\section*{Traces of exponentials of bilinear operators and the Levitov formula}

\textbf{Conventions.} The one-particle space has finite dimension $M$. The annihilation operators $c_1,\dots,c_M$ of an orthonormal basis annihilate the vacuum $|0\rangle$ and obey
\begin{equation}
c_ic_j^\dagger\pm c_j^\dagger c_i=\delta_{ij},\qquad c_ic_j\pm c_jc_i=0,
\end{equation}
with the upper sign for fermions and the lower sign for bosons. For a complex $M\times M$ matrix $A$ and a vector $v$ we write
\begin{equation}
\hat A=c^\dagger Ac=\sum_{i,j}c_i^\dagger A_{ij}c_j,\qquad c^\dagger(v)=\sum_i v_i\,c_i^\dagger .
\end{equation}
The operator $\hat A$ conserves the particle number $N$, so its exponential is defined in each finite-dimensional sector of fixed $N$. The symbol $\mathrm{Tr}$ denotes the Fock-space trace, taken as the sum of the traces over these sectors, while $\mathrm{tr}$ and $\det$ refer to one-particle matrices. The elementary charge is $e>0$, Planck's constant is $h=2\pi\hbar$, the temperature is $\Theta$, and $T$ is a transmission probability.

\subsection*{Problem 1. Products of exponentials}

For any matrix $U$ define the linear operator $\Gamma(U)$ by $\Gamma(U)|0\rangle=|0\rangle$ and
\begin{equation}\label{eq:Gamma}
\Gamma(U)\,c^\dagger(v_1)\cdots c^\dagger(v_N)|0\rangle=c^\dagger(Uv_1)\cdots c^\dagger(Uv_N)|0\rangle .
\end{equation}
Show for both statistics that $e^{\hat A}=\Gamma(e^A)$, and express a finite product $e^{\hat A}e^{\hat B}\cdots$ through a single $\Gamma$.

\textbf{Solution.} The right side of \eqref{eq:Gamma} is linear in each $v_k$ and has the same exchange symmetry as the state on the left, so the definition is consistent. For both statistics the commutation rules give $[c_i^\dagger c_j,c_k^\dagger]=\delta_{jk}c_i^\dagger$. Multiplying by $A_{ij}v_k$ and summing, we obtain
\begin{equation}\label{eq:comm}
[\hat A,c^\dagger(v)]=c^\dagger(Av).
\end{equation}
Consider the family of states
\begin{equation}
|\psi(\tau)\rangle=c^\dagger(e^{\tau A}v_1)\cdots c^\dagger(e^{\tau A}v_N)|0\rangle .
\end{equation}
Its derivative with respect to $\tau$ is a sum of $N$ terms, in each of which one vector is multiplied by $A$. Commuting $\hat A$ through the creation operators with \eqref{eq:comm} and using $\hat A|0\rangle=0$ produces the same $N$ terms. Thus $d|\psi\rangle/d\tau=\hat A|\psi\rangle$, and $|\psi(1)\rangle=e^{\hat A}|\psi(0)\rangle$. Product states span each sector, so $e^{\hat A}=\Gamma(e^A)$.

Applying \eqref{eq:Gamma} twice gives $\Gamma(U)\Gamma(W)=\Gamma(UW)$. Therefore
\begin{equation}\label{eq:product}
e^{\hat A}e^{\hat B}\cdots=\Gamma(e^Ae^B\cdots),
\end{equation}
whether or not the matrices commute or are Hermitian.

\subsection*{Problem 2. The trace formula}

(a) Evaluate $\mathrm{Tr}[e^{\hat A}e^{\hat B}\cdots]$ for fermions and for bosons, with a condition for convergence in the bosonic case. (b) Verify the fermionic result for two modes with $\hat A=\alpha c_1^\dagger c_2$ and $\hat B=\beta c_2^\dagger c_1$.

\textbf{Solution.} (a) Put $U=e^Ae^B\cdots$ and call its eigenvalues $u_1,\dots,u_M$. By Schur's theorem there is an orthonormal basis $w_1,\dots,w_M$ in which $U$ is triangular:
\begin{equation}
Uw_k=u_kw_k+\sum_{j<k}U_{jk}w_j .
\end{equation}
Let $|\nu\rangle=|\nu_1,\dots,\nu_M\rangle$ be the occupation-number states of this basis. According to \eqref{eq:Gamma}, $\Gamma(U)$ either leaves a particle in its mode $k$, with a factor $u_k$, or moves it to a mode of lower index. Any term in which a particle has moved has a smaller value of $\sum_k k\nu_k$ and is orthogonal to $|\nu\rangle$. Hence
\begin{equation}
\langle\nu|\Gamma(U)|\nu\rangle=\prod_k u_k^{\nu_k},\qquad
\mathrm{Tr}\,\Gamma(U)=\prod_k\sum_{\nu_k}u_k^{\nu_k}.
\end{equation}
For fermions $\nu_k$ is 0 or 1, and each sum equals $1+u_k$. The product over $k$ is a determinant:
\begin{equation}\label{eq:trF}
\mathrm{Tr}\bigl[e^{\hat A}e^{\hat B}\cdots\bigr]=\det\bigl(1+e^Ae^B\cdots\bigr)\qquad\text{(fermions)}.
\end{equation}
For bosons $\nu_k$ runs over all non-negative integers. If every eigenvalue satisfies $|u_k|<1$, each geometric series converges absolutely to $1/(1-u_k)$, and
\begin{equation}\label{eq:trB}
\mathrm{Tr}\bigl[e^{\hat A}e^{\hat B}\cdots\bigr]=\frac{1}{\det\bigl(1-e^Ae^B\cdots\bigr)}\qquad\text{(bosons)}.
\end{equation}

(b) Here $\hat A^2=\hat B^2=0$, so the product of exponentials is $(1+\hat A)(1+\hat B)$. The Fock space has four states, $\hat A$ and $\hat B$ are traceless, and $\hat A\hat B=\alpha\beta\,c_1^\dagger c_1\,c_2c_2^\dagger$ has trace $\alpha\beta$. The left side of \eqref{eq:trF} is therefore $4+\alpha\beta$. The right side has the same value:
\begin{equation}
e^Ae^B=\begin{pmatrix}1+\alpha\beta&\alpha\\ \beta&1\end{pmatrix},\qquad
\det(1+e^Ae^B)=2(2+\alpha\beta)-\alpha\beta=4+\alpha\beta .
\end{equation}

\subsection*{Problem 3. Averages in a Gaussian state}

Let $\rho=e^{-\hat K}/\mathrm{Tr}\,e^{-\hat K}$ with a Hermitian matrix $K$, positive definite in the case of bosons. Express $\langle\Gamma(U)\rangle=\mathrm{Tr}[\rho\,\Gamma(U)]$ through the matrix $n=(e^K\pm1)^{-1}$, and identify the elements of $n$.

\textbf{Solution.} By \eqref{eq:product}, $e^{-\hat K}\Gamma(U)=\Gamma(e^{-K}U)$. For fermions the trace formula then gives
\begin{equation}
\langle\Gamma(U)\rangle=\frac{\det(1+e^{-K}U)}{\det(1+e^{-K})}
=\det\bigl[(1+e^{-K})^{-1}(1+e^{-K}U)\bigr].
\end{equation}
Since $(1+e^{-K})^{-1}=1-n$ and $(1-n)e^{-K}=n$, this becomes
\begin{equation}\label{eq:avF}
\langle\Gamma(U)\rangle=\det(1-n+nU),\qquad
\bigl\langle e^{c^\dagger Ac}\bigr\rangle=\det(1-n+ne^A).
\end{equation}
For bosons the corresponding identities are $(1-e^{-K})^{-1}=1+n$ and $(1+n)e^{-K}=n$. If all eigenvalues of $e^{-K}U$ have modulus below 1, equation \eqref{eq:trB} yields
\begin{equation}\label{eq:avB}
\langle\Gamma(U)\rangle=\frac{\det(1-e^{-K})}{\det(1-e^{-K}U)}=\frac{1}{\det(1+n-nU)} .
\end{equation}
To identify $n$, put $U=e^{\tau A}$ and expand to first order in $\tau$ with $\det(1+\tau X)=1+\tau\,\mathrm{tr}X+O(\tau^2)$. Both \eqref{eq:avF} and \eqref{eq:avB} give $\langle\hat A\rangle=\mathrm{tr}(nA)$. As $A$ is arbitrary,
\begin{equation}
n_{ij}=\langle c_j^\dagger c_i\rangle ,
\end{equation}
so $n$ is the one-particle density matrix.

\subsection*{Problem 4. Counting at one energy}

Two fermionic modes of equal energy $E$, one in a left lead $L$ and one in a right lead $R$, are in a Gaussian state with $n=\mathrm{diag}(f_L,f_R)$. Non-interacting electrons in these modes are scattered by a unitary $2\times2$ matrix $S$ with $|S_{RL}|^2=T$. The number of electrons on the right is measured projectively before and after the scattering, and $m$ is its increase. Find the characteristic function $\chi_E(\lambda)=\sum_mP(m)e^{i\lambda m}$ of the distribution $P(m)$.

\textbf{Solution.} The number on the right is $\hat Q$ with $Q=\mathrm{diag}(0,1)$; let $\Pi_k$ project onto its eigenvalue $k$. Each electron is scattered by $S$, so the many-particle evolution operator is $\Gamma(S)$. Writing $S=e^{iH}$ with Hermitian $H$ shows that $\Gamma(S)^\dagger=e^{-i\hat H}=\Gamma(S^\dagger)$. The two measurements give
\begin{equation}
P(m)=\sum_k\mathrm{Tr}\bigl[\Pi_{k+m}\,\Gamma(S)\,\Pi_k\rho\,\Pi_k\,\Gamma(S^\dagger)\bigr].
\end{equation}
Because $n$ is diagonal, $\rho$ commutes with $\hat Q$, and $\Pi_k\rho\,\Pi_k=\rho\,\Pi_k$. We split $e^{i\lambda m}=e^{i\lambda(k+m)}e^{-i\lambda k}$, sum over both measured values and use the cyclic property of the trace:
\begin{equation}
\chi_E(\lambda)=\bigl\langle e^{-i\lambda\hat Q}\,\Gamma(S^\dagger)\,e^{i\lambda\hat Q}\,\Gamma(S)\bigr\rangle .
\end{equation}
This is the average of a product of four exponentials of bilinear operators. By \eqref{eq:product} and \eqref{eq:avF},
\begin{equation}\label{eq:det}
\chi_E(\lambda)=\det(1-n+nU),\qquad U=e^{-i\lambda Q}S^\dagger e^{i\lambda Q}S .
\end{equation}
Expanding the $2\times2$ determinant gives
\begin{equation}\label{eq:expand}
\begin{split}
\chi_E={}&(1-f_L)(1-f_R)+f_L(1-f_R)\,U_{LL}\\
&+f_R(1-f_L)\,U_{RR}+f_Lf_R\det U .
\end{split}
\end{equation}
The determinants of the four factors of $U$ cancel in pairs, so $\det U=1$. Since $Q$ is a projector, $S^\dagger e^{i\lambda Q}S=1+(e^{i\lambda}-1)S^\dagger QS$. The diagonal elements of $S^\dagger QS$ are $|S_{RL}|^2=T$ and, by unitarity, $|S_{RR}|^2=1-T$. It follows that
\begin{equation}
U_{LL}=1+T(e^{i\lambda}-1),\qquad U_{RR}=1+T(e^{-i\lambda}-1).
\end{equation}
The four occupation factors in \eqref{eq:expand} add up to 1, which leaves
\begin{equation}\label{eq:chiE}
\chi_E(\lambda)=1+p_+(e^{i\lambda}-1)+p_-(e^{-i\lambda}-1),
\end{equation}
with
\begin{equation}\label{eq:ppm}
p_+=Tf_L(1-f_R),\qquad p_-=Tf_R(1-f_L).
\end{equation}
Thus $m=\pm1$ occurs with probability $p_\pm$, and $m=0$ with probability $p_0=1-p_+-p_-$. The phases of $S$ have dropped out. Because $\det U=1$, the state with both modes filled contributes to $m=0$ alone.

\subsection*{Problem 5. The Levitov formula}

A channel consists of one propagating mode per lead with a fixed spin direction. Assume non-interacting electrons, a linear dispersion with velocity $v_F$ at all energies, and elastic, time-independent scattering with a continuous $T(E)$. The incoming electrons have the Fermi distributions
\begin{equation}
f_{L,R}(E)=\frac{1}{e^{(E-\mu_{L,R})/k_B\Theta}+1},\qquad \mu_{L,R}=\bar\mu\pm\frac{eV}{2},\qquad V>0 .
\end{equation}
Model the electrons that arrive during a time $t$ by modes that are periodic on a segment of length $v_Ft$ in each lead, each pair of equal energy being scattered as in Problem 4.

(a) Find $\ln\chi(\lambda)$ for the total transferred number $m$ to leading order in large $t$. (b) Relate $P(-m)$ to $P(m)$. (c) Find the distribution for $\Theta\to0$ and constant $T$.

\textbf{Solution.} (a) The wave numbers are spaced by $2\pi/(v_Ft)$, so the energies are spaced by $\hbar v_F\cdot2\pi/(v_Ft)=h/t$. We place them at $E_j=\bar\mu+jh/t$ with integer $j$ and first keep finitely many. The incoming Fermi distributions make $n$ diagonal, and elastic scattering makes $U$ block diagonal in $j$, so the determinant \eqref{eq:det} factorises:
\begin{equation}\label{eq:prodE}
\chi(\lambda)=\prod_j\chi_{E_j}(\lambda).
\end{equation}
The probabilities $p_\pm$ decay exponentially for large $|E-\bar\mu|$, so the product converges when all $j$ are included. For real $|\lambda|<\pi/2$ we have $\mathrm{Re}\,\chi_E=p_0+(p_++p_-)\cos\lambda>0$, and the principal logarithm of each factor is continuous in $E$. The sum of these logarithms is a Riemann sum with step $h/t$. To leading order in large $t$ it gives the Levitov formula
\begin{equation}\label{eq:levitov}
\begin{split}
\ln\chi(\lambda)=\frac{t}{h}\int_{-\infty}^{\infty}dE\,\ln\bigl[1&+Tf_L(1-f_R)(e^{i\lambda}-1)\\
&+Tf_R(1-f_L)(e^{-i\lambda}-1)\bigr].
\end{split}
\end{equation}
Independent channels form further blocks of the determinant. For $g$ channels with the same $T(E)$ the right side is therefore multiplied by $g$; one spin-degenerate orbital mode has $g=2$.

(b) Introduce
\begin{equation}
s=i\lambda,\qquad a=\frac{eV}{2k_B\Theta}.
\end{equation}
The Fermi functions obey $f_{L,R}/(1-f_{L,R})=e^{(\mu_{L,R}-E)/k_B\Theta}$, so \eqref{eq:ppm} implies $p_+=e^{2a}p_-$ at every energy. The substitution $s\to-2a-s$ then exchanges $p_+e^s$ and $p_-e^{-s}$ and leaves each factor of \eqref{eq:prodE} unchanged. Comparing the coefficients of $e^{sm}$ in $\chi$ before and after the substitution gives
\begin{equation}\label{eq:ft}
P(-m)=e^{-2am}P(m).
\end{equation}

(c) For $\Theta\to0$ we have $p_-=0$, while $p_+=T$ for $\mu_R<E<\mu_L$ and $p_+=0$ outside this window. With $g$ channels, \eqref{eq:levitov} becomes
\begin{equation}\label{eq:N0}
\ln\chi=N_0\ln\bigl[1+T(e^{i\lambda}-1)\bigr],\qquad N_0=\frac{g\,eVt}{h}.
\end{equation}
For integer $N_0$ the binomial theorem gives
\begin{equation}
P(m)=\binom{N_0}{m}T^m(1-T)^{N_0-m},
\end{equation}
the distribution of $N_0$ independent attempts that each succeed with probability $T$.

\subsection*{Problem 6. Cumulants at finite temperature}

For $g$ channels with energy-independent $T$, evaluate the integral \eqref{eq:levitov} in closed form. Find the cumulants $C_k=\partial_s^k\ln\chi|_{s=0}$ for $k=1,2,3$, and their limits for large and small $a$.

\textbf{Solution.} The integral is analytic in $s$ near $s=0$, so we may take $s$ real. With $x=(E-\bar\mu)/k_B\Theta$ the Fermi functions are $f_{L,R}=1/(e^{x\mp a}+1)$, and
\begin{equation}
p_\pm=\frac{T\,e^{\pm a}}{2(\cosh x+\cosh a)} .
\end{equation}
Inserting this into \eqref{eq:chiE} gives
\begin{equation}\label{eq:u}
\chi_E=\frac{\cosh x+\cosh u}{\cosh x+\cosh a},\qquad
\cosh u=(1-T)\cosh a+T\cosh(a+s),
\end{equation}
where the second equation defines $u\ge0$. The integral $J(u)=\int_{-\infty}^{\infty}\ln\chi_E\,dx$ vanishes at $u=a$, and its derivative is
\begin{equation}
\frac{dJ}{du}=\int_{-\infty}^{\infty}\frac{\sinh u\,dx}{\cosh x+\cosh u}
=\left[\ln\frac{e^x+e^{-u}}{e^x+e^{u}}\right]_{x=-\infty}^{x=\infty}=2u .
\end{equation}
Hence $J=u^2-a^2$. With $dE=k_B\Theta\,dx$ and $gtk_B\Theta/h=N_0/(2a)$ we find
\begin{equation}\label{eq:closed}
\ln\chi=\frac{N_0}{2a}\,(u^2-a^2).
\end{equation}
We differentiate the definition of $u$ three times with respect to $s$ and set $s=0$, where $u=a$:
\begin{equation}
\begin{aligned}
u'\sinh a&=T\sinh a,\\
u''\sinh a+(u')^2\cosh a&=T\cosh a,\\
u'''\sinh a+3u'u''\cosh a+(u')^3\sinh a&=T\sinh a .
\end{aligned}
\end{equation}
Solving these equations in turn gives
\begin{equation}
\begin{aligned}
u'&=T,\qquad u''=T(1-T)\coth a,\\
u'''&=T(1-T)\bigl(1+T-3T\coth^2a\bigr).
\end{aligned}
\end{equation}
The first three derivatives of $u^2/2$ are $uu'$, $uu''+(u')^2$ and $uu'''+3u'u''$. With $\coth^2a=1+1/\sinh^2a$, equation \eqref{eq:closed} yields
\begin{equation}\label{eq:cum}
\begin{aligned}
C_1&=N_0T,\\
C_2&=N_0\Bigl[T(1-T)\coth a+\frac{T^2}{a}\Bigr],\\
C_3&=N_0T(1-T)\bigl[1-2T+3T\varphi(a)\bigr],
\end{aligned}
\end{equation}
where
\begin{equation}
\varphi(a)=\frac{\coth a}{a}-\frac{1}{\sinh^2a}.
\end{equation}
The mean current has the magnitude $I=eC_1/t=GV$, with the Landauer conductance $G=ge^2T/h$. The Fano factor, defined as the ratio of variance to mean, is
\begin{equation}\label{eq:fano}
F=\frac{C_2}{C_1}=(1-T)\coth a+\frac{T}{a}.
\end{equation}

For $a\to\infty$ we have $\coth a\to1$ and $\varphi\to0$. Then $F\to1-T$ and $C_3/C_1\to(1-T)(1-2T)$, the values for the binomial distribution of Problem 5.

For $a\to0$ at fixed temperature, $C_2\to2k_B\Theta\,Gt/e^2$, which is the Johnson--Nyquist relation. The expansions $\coth a/a=1/a^2+1/3+O(a^2)$ and $1/\sinh^2a=1/a^2-1/3+O(a^2)$ give $\varphi\to2/3$. Consequently $C_3/C_1\to T(1-T)/T=1-T$.

\subsection*{Problem 7. A single-atom gold contact}

A gold line is narrowed to a contact of one atom. Model the contact, under the premises of Problem 5, by one spin-degenerate orbital mode ($g=2$) with the energy-independent transmission $T=0.9$. The number of modes and the value of $T$ are assumed parameters, so the results are those of the model. The bias is $V=10$ mV and the counting time is $t=0.1$ ns.

(a) Find the current and the first three cumulants at $\Theta_1=4.2$ K and $\Theta_2=300$ K. Check the variance at $\Theta_1$ against the discrete product \eqref{eq:prodE}, and find $P(-1)/P(1)$ at $\Theta_2$. (b) Find a bias at which the third cumulant vanishes at $\Theta_1$. (c) Decide whether the Fano factor at $\Theta_1$ distinguishes this contact from one with two spin-degenerate modes of transmission $T/2$ each.

\textbf{Solution.} (a) The generating function is \eqref{eq:closed}, and \eqref{eq:N0} gives $N_0=2eVt/h=483.6$. The current $I=2e^2TV/h$ is 697 nA at both temperatures. Equations \eqref{eq:cum} and \eqref{eq:fano} give the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\Theta$ (K) & $a$ & $C_1$ & $C_2$ & $C_3$ & $F$\\
\hline
4.2 & $13.8$ & $435.2$ & $71.9$ & $-26.3$ & $0.165$\\
300 & $0.193$ & $435.2$ & $2253$ & $43.1$ & $5.18$\\
\hline
\end{tabular}
\end{center}

At $\Theta_1$ the variance is smaller than the mean. The term $(1-T)\coth a$ contributes $0.100$ to $F$, and the thermal term $T/a$ contributes $0.0651$. At $\Theta_2$ the thermal term is the larger one, and the variance exceeds the mean.

The level spacing is $h/t=0.0414$ meV, and $k_B\Theta_1=0.362$ meV. The variances of the independent factors in \eqref{eq:prodE} add, so the discrete levels give
\begin{equation}
C_2=2\sum_j\bigl[p_++p_--(p_+-p_-)^2\bigr]_{E=E_j}=71.9,
\end{equation}
in agreement with the value from the integral. At $\Theta_2$, equation \eqref{eq:ft} gives $P(-1)/P(1)=e^{-2a}=0.679$.

(b) By Problem 6, $C_3/C_1$ tends to $1-T>0$ for small $a$. For large $a$ it tends to $(1-T)(1-2T)=-0.0800$, which is negative because $1/2<T<1$. Being continuous, it has a zero in between, and by \eqref{eq:cum} this zero satisfies
\begin{equation}
\varphi(a^*)=\frac{2T-1}{3T}=0.296.
\end{equation}
Numerical solution gives $a^*=3.33$. At $\Theta_1$ the corresponding bias is $V^*=2a^*k_B\Theta_1/e=2.41$ mV.

(c) The second contact has $g=4$ and transmission $T/2$. The product $gT$ is unchanged, so the conductance and the mean current are the same. Equation \eqref{eq:fano} with $T$ replaced by $T/2$ gives
\begin{equation}
F'=\Bigl(1-\frac{T}{2}\Bigr)\coth a+\frac{T}{2a}=0.583
\end{equation}
at $\Theta_1$, against $F=0.165$ for the single mode. The Fano factor therefore distinguishes the two models of the gold contact: at equal current, the variance of the transferred charge with two modes is $3.53$ times that with one.

The contacts with one mode and with two modes are compared in the figure through their Fano factors as functions of the bias, at $\Theta_1=4.2$ K and $T=0.9$. For $a\ll1$ both follow the Johnson--Nyquist value $1/a=2k_B\Theta_1/eV$, so the variance cannot tell them apart. The curves separate as $eV$ grows beyond $2k_B\Theta_1$ and approach the binomial limits $1-T=0.10$ and $1-T/2=0.55$.

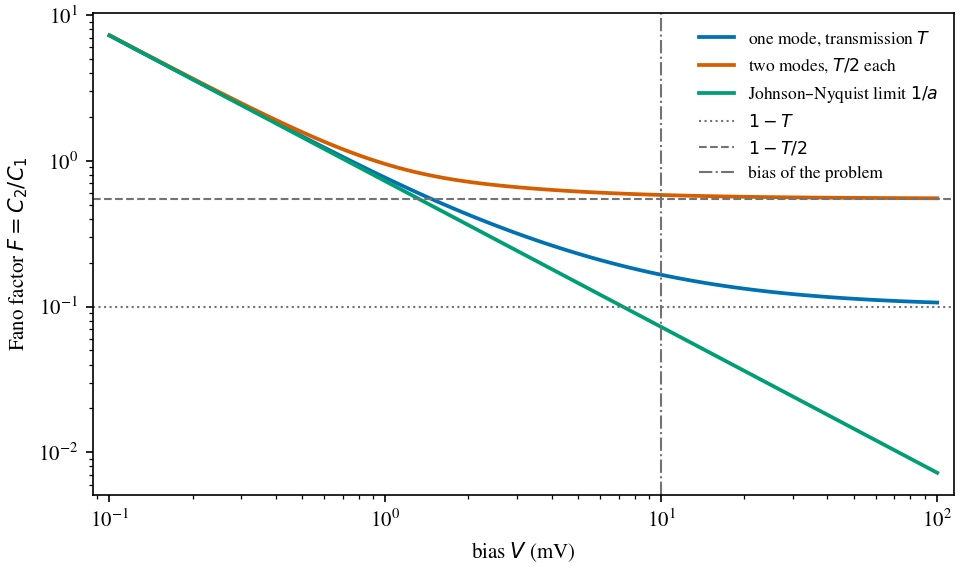

